\section*{Oxygen-dissociation contrast needed for catalytic selectivity}

In the model of area-selective atomic layer deposition (ALD) treated here, a cycle consists of an O$_2$ pulse and a metal-precursor pulse, separated by purges. The precursor deposits metal in proportion to the atomic oxygen that it finds adsorbed. Selective growth at nearly the saturated growth per cycle then requires that one and the same O$_2$ pulse nearly fill the metal surface with oxygen atoms and leave the dielectric nearly bare.

The subscripts $m$ and $d$ denote the metal and the dielectric. The coverage $\theta$ is the fraction of adsorption sites that are occupied. The process specification is
\begin{equation}
\theta_m \ge q, \qquad \theta_d \le \varepsilon, \qquad 0<\varepsilon<q<1 .
\label{eq:spec}
\end{equation}
Since the deposit is proportional to the coverage, $q$ is the required fraction of the saturated growth per cycle on the metal. The limit $\varepsilon$ is the fraction of dielectric sites that may be activated for nucleation. Gas and surfaces share one constant temperature $T$.

\subsection*{Problem 1. The fluence of a pulse}

Treat O$_2$ as an ideal gas of molecular mass $M$ and partial pressure $p$, with a Maxwell velocity distribution. Find the fluence $\Phi$, the number of molecules that strike unit area, for a rectangular pulse of duration $t$.

\paragraph{Solution.}
The number density is $p/(k_BT)$, where $k_B$ is the Boltzmann constant. Molecules with velocity component $v>0$ toward the surface arrive at a rate proportional to $v$. Averaging over the distribution of this component gives the flux
\begin{equation}
J=\frac{p}{k_BT}\int_0^\infty v\,\sqrt{\frac{M}{2\pi k_BT}}\,
\exp\left(-\frac{Mv^2}{2k_BT}\right)dv
=\frac{p}{\sqrt{2\pi Mk_BT}} .
\label{eq:flux}
\end{equation}
The fluence is $\Phi=Jt$. It counts molecules, each of which carries two oxygen atoms.

\subsection*{Problem 2. Coverage after one pulse}

A surface has $N$ identical sites per unit area, each able to hold one oxygen atom. Adopt the following premises.
\begin{enumerate}
\item A molecule that meets two empty neighbouring sites dissociates and fills both with probability $s$, independent of coverage. Any other molecule returns to the gas.
\item The occupations of different sites are uncorrelated.
\item During the pulse, adsorbed atoms neither desorb nor react, and none pass between metal and dielectric.
\end{enumerate}
Find $\theta(\Phi)$ for an initially bare surface, and the fluence needed to reach a given coverage.

\paragraph{Solution.}
By the second premise a pair of sites is empty with probability $(1-\theta)^2$, so $s$ is the dissociative sticking probability at zero coverage. A fluence increment $d\Phi$ adds $2s(1-\theta)^2\,d\Phi$ atoms per unit area, and therefore
\begin{equation}
N\,\frac{d\theta}{d\Phi}=2s\,(1-\theta)^2 .
\label{eq:rate}
\end{equation}
The derivative of $\theta/(1-\theta)$ with respect to $\theta$ is $1/(1-\theta)^2$. Separating variables and integrating from a starting coverage $\theta_0$ thus gives
\begin{equation}
\frac{\theta}{1-\theta}=\frac{\theta_0}{1-\theta_0}+x,
\qquad x=\frac{2s\Phi}{N} .
\label{eq:odds}
\end{equation}
A pulse adds the reduced dose $x$ to the ratio of filled to empty sites. For $\theta_0=0$,
\begin{equation}
\theta=\frac{x}{1+x},
\qquad
\Phi=\frac{N}{2s}\,\frac{\theta}{1-\theta} .
\label{eq:cover}
\end{equation}
The coverage rises monotonically with fluence, and the reaction is self-limiting: the empty fraction is $1/(1+x)$. Any surface with $s>0$ tends to full coverage as $\Phi$ grows. A dielectric with a small but nonzero $s$ therefore sets an upper limit on the dose.

\subsection*{Problem 3. The fluence window and the required contrast}

Metal and dielectric start bare and receive the same fluence in a single pulse. Their sticking probabilities are $s_m$ and $s_d$, both positive, and their site densities are $N_m$ and $N_d$. Under what condition does some fluence satisfy specification (\ref{eq:spec})?

\paragraph{Solution.}
Because the coverage is monotonic in $\Phi$, Eq.~(\ref{eq:cover}) turns the metal target into a lower bound and the dielectric limit into an upper bound:
\begin{equation}
\frac{N_m}{2s_m}\,\frac{q}{1-q}\;\le\;\Phi\;\le\;
\frac{N_d}{2s_d}\,\frac{\varepsilon}{1-\varepsilon} .
\label{eq:window}
\end{equation}
Such a fluence exists if and only if the lower bound does not exceed the upper one, that is,
\begin{equation}
\frac{s_d}{s_m}\le\frac{N_d}{N_m}\,
\frac{\varepsilon(1-q)}{q(1-\varepsilon)} .
\label{eq:general}
\end{equation}
At equal site densities this becomes the central result,
\begin{equation}
\frac{s_d}{s_m}\le\frac{\varepsilon(1-q)}{q(1-\varepsilon)}\equiv\frac{1}{C} .
\label{eq:contrast}
\end{equation}
We call $s_m/s_d$ the dissociation contrast; $C$ is its least admissible value. At equality the window shrinks to a single fluence.

Pressure and pulse time do not appear in Eq.~(\ref{eq:contrast}). They place the process inside an existing window, but cannot open a closed one. Also, since $C\varepsilon(1-q)=q(1-\varepsilon)$, the required contrast approaches $1/[\varepsilon(1-q)]$ when $\varepsilon$ and $1-q$ are both small. In that limit, halving the tolerated empty fraction on the metal costs the same factor of two as halving the tolerated coverage on the dielectric.

\subsection*{Problem 4. Many cycles and an uneven dose}

The process now runs for $n$ identical cycles. Each precursor pulse restores a bare metal surface with unchanged $s_m$ and $N_m$. On the dielectric, a site that has received oxygen stays blocked, whether by that oxygen or by the deposit that replaces it, and $\theta_d$ counts all such sites. Blocked sites remain uncorrelated and do not themselves dissociate O$_2$.

The least exposed metal area receives a fluence $\Phi$ per pulse, and the most exposed dielectric area receives $g\Phi$, with a fixed factor $g\ge1$. Find the contrast needed to meet the specification everywhere through the last cycle, and the largest admissible number of cycles.

\paragraph{Solution.}
The metal starts bare in every cycle, so its lower bound is unchanged. On the dielectric, each pulse starts from the coverage left by the preceding one. Applying Eq.~(\ref{eq:odds}) $n$ times at the most exposed area gives
\begin{equation}
\frac{\theta_d}{1-\theta_d}=\frac{2ngs_d\Phi}{N_d} .
\label{eq:accum}
\end{equation}
The limits on the fluence per pulse are now
\begin{equation}
\Phi_{\min}=\frac{N_m}{2s_m}\,\frac{q}{1-q},
\qquad
\Phi_{\max}=\frac{N_d}{2ngs_d}\,\frac{\varepsilon}{1-\varepsilon} .
\label{eq:limits}
\end{equation}
Requiring $\Phi_{\min}\le\Phi_{\max}$ yields
\begin{equation}
\frac{s_m}{s_d}\ge K\equiv ng\,\frac{N_m}{N_d}\,C,
\qquad
\frac{\Phi_{\max}}{\Phi_{\min}}=\frac{s_m/s_d}{K} .
\label{eq:K}
\end{equation}
The required contrast grows in proportion to the cycle count and to the dose nonuniformity. The factor by which the available contrast exceeds $K$ is the dose latitude of the process. Solving the inequality for the integer $n$ gives
\begin{equation}
n_{\max}=\left\lfloor\frac{s_m}{s_d}\,\frac{N_d}{N_m}\,\frac{1}{gC}\right\rfloor ,
\label{eq:nmax}
\end{equation}
where the brackets denote rounding down.

The lowest dielectric coverage compatible with the metal target occurs at $\Phi=\Phi_{\min}$. From Eq.~(\ref{eq:accum}), its value at the most exposed area is
\begin{equation}
\theta_d^{*}=\frac{y}{1+y},
\qquad
y=ng\,\frac{s_dN_m}{s_mN_d}\,\frac{q}{1-q} .
\label{eq:best}
\end{equation}

\subsection*{Problem 5. From contrast to barrier difference}

Let each sticking probability have the Arrhenius form $s_i=A_i\exp[-E_i/(k_BT)]$, with $i=m,d$. The prefactors $A_i$, the dissociation barriers $E_i$ and the site densities are independent of temperature, and so is $g$. Express the selectivity condition through $\Delta E=E_d-E_m$, and find the temperature range in which it holds.

\paragraph{Solution.}
The contrast is
\begin{equation}
\frac{s_m}{s_d}=\frac{A_m}{A_d}\exp\left(\frac{\Delta E}{k_BT}\right).
\label{eq:arrh}
\end{equation}
Inserting this into Eq.~(\ref{eq:K}) and taking the logarithm gives
\begin{equation}
\Delta E\ge k_BT\,\ln\left(\frac{KA_d}{A_m}\right).
\label{eq:barrier}
\end{equation}
Each factor of ten in $K$ adds $k_BT\ln 10$ to the required barrier difference. If $\Delta E>0$ and $KA_d/A_m>1$, the condition is a ceiling on the temperature:
\begin{equation}
T\le T_{\max}=\frac{\Delta E}{k_B\ln(KA_d/A_m)} .
\label{eq:Tmax}
\end{equation}
The temperature dependence of the flux (\ref{eq:flux}) does not enter this ceiling, because it rescales both limits on the pulse time by the same factor.

\subsection*{Problem 6. A model of Pt growth with O$_2$ on Pt versus SiO$_2$}

Platinum is to grow on Pt lines and not on the SiO$_2$ between them. Represent the two surfaces by a model metal and a model oxide that obey the premises of Problems 2, 4 and 5. Both have an assumed site density $N=1.0 \times 10^{15}$~cm$^{-2}$ and an assumed prefactor $A=0.1$. The assumed barriers are $E_m=0.10$~eV and $E_d=0.80$~eV. Results that rest on these parameters describe the model surfaces and are not measured properties of Pt or SiO$_2$.

The process runs at $T=550$~K, with $M=32$~amu and $p=1$~Pa at the least exposed metal area. The specification is $q=0.95$ and $\varepsilon=0.01$.
\begin{enumerate}
\item[(a)] Find the contrast and barrier difference needed for one uniform pulse.
\item[(b)] Repeat for $n=200$ cycles with $g=2$, and compare with the contrast of the model.
\item[(c)] Find the window of pulse times for case (b), and check a pulse of $0.8$~s.
\item[(d)] Find the temperature ceiling for case (b), and examine operation at $650$~K.
\end{enumerate}

\paragraph{Solution.}
(a) The site densities are equal, so Eq.~(\ref{eq:contrast}) applies:
\begin{equation}
C=1881,
\qquad
\frac{s_d}{s_m}\le 5.32 \times 10^{-4} .
\end{equation}
With equal prefactors and $k_BT=47.4$~meV, Eq.~(\ref{eq:barrier}) with $K=C$ requires $\Delta E\ge 0.357$~eV.

(b) Equation~(\ref{eq:K}) raises the required contrast to $K=7.52 \times 10^{5}$, and the required barrier difference becomes $0.641$~eV. The model has $\Delta E=0.70$~eV, with
\begin{equation}
s_m=0.0121,\qquad s_d=4.67 \times 10^{-9},\qquad \frac{s_m}{s_d}=2.60 \times 10^{6} .
\end{equation}
This contrast exceeds $K$, so a window exists, with a dose latitude of $3.45$. By Eq.~(\ref{eq:nmax}) the specification can be met for up to $689$ cycles.

(c) Equation~(\ref{eq:flux}) gives $J=1.99 \times 10^{18}$~cm$^{-2}$\,s$^{-1}$. The limits (\ref{eq:limits}) are $\Phi_{\min}=7.84 \times 10^{17}$~cm$^{-2}$ and $\Phi_{\max}=2.70 \times 10^{18}$~cm$^{-2}$. Dividing by $J$ gives
\begin{equation}
0.395\ \mathrm{s}\;\le\;t\;\le\;1.36\ \mathrm{s}.
\end{equation}
A pulse of $0.8$~s lies inside this window. It delivers a reduced dose $x=38.5$ to the least exposed metal, which reaches $\theta_m=0.975$ in every cycle. By Eq.~(\ref{eq:accum}), the most exposed oxide reaches $\theta_d=0.00590$ after the last cycle. Both targets are met.

The shortest pulse that meets the metal target, $\Phi_{\min}/J$, is compared in the figure with the longest pulse that the oxide tolerates, $\Phi_{\max}/J$, as the temperature varies at fixed $n=200$, $g=2$ and $p=1$~Pa. The lower limit changes little because the metal barrier is small, while the upper limit falls steeply. The window between them therefore narrows on heating and closes where the curves cross, at the ceiling $T_{\max}$ of Eq.~(\ref{eq:Tmax}); the pulse of $0.8$~s leaves it at a somewhat lower temperature.

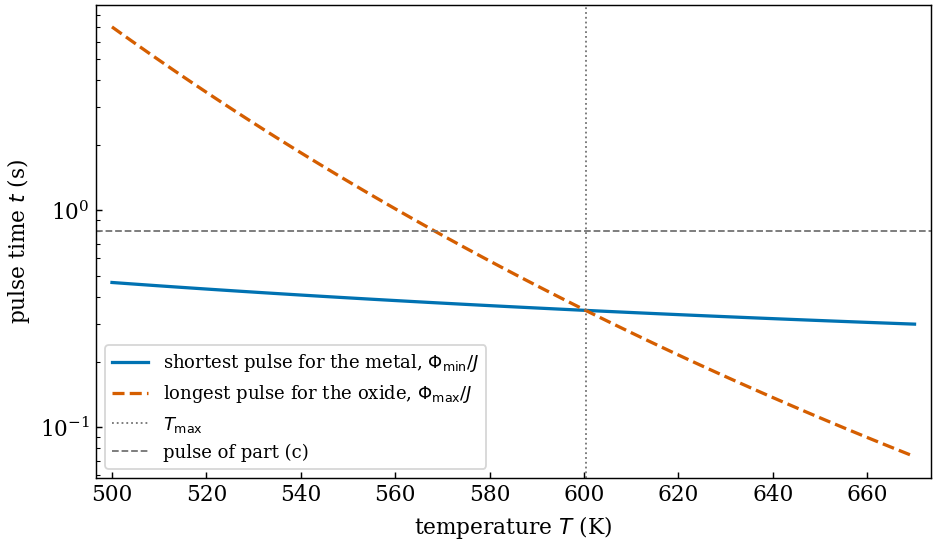

(d) Equation~(\ref{eq:Tmax}) gives $T_{\max}=600$~K. At $650$~K, above this ceiling, the contrast has fallen to $2.68 \times 10^{5}$, which is less than $K$. Even the shortest pulse that meets the metal target leaves $\theta_d^{*}=0.0276$ by Eq.~(\ref{eq:best}), in excess of $\varepsilon$. At that temperature the model meets the specification for at most $71$ cycles, whatever the pressure and pulse time. To complete all $200$ cycles, the bare model Pt surface must dissociate O$_2$ at least $7.52 \times 10^{5}$ times as readily as the bare model SiO$_2$ surface, and the assumed barriers provide this contrast up to $600$~K.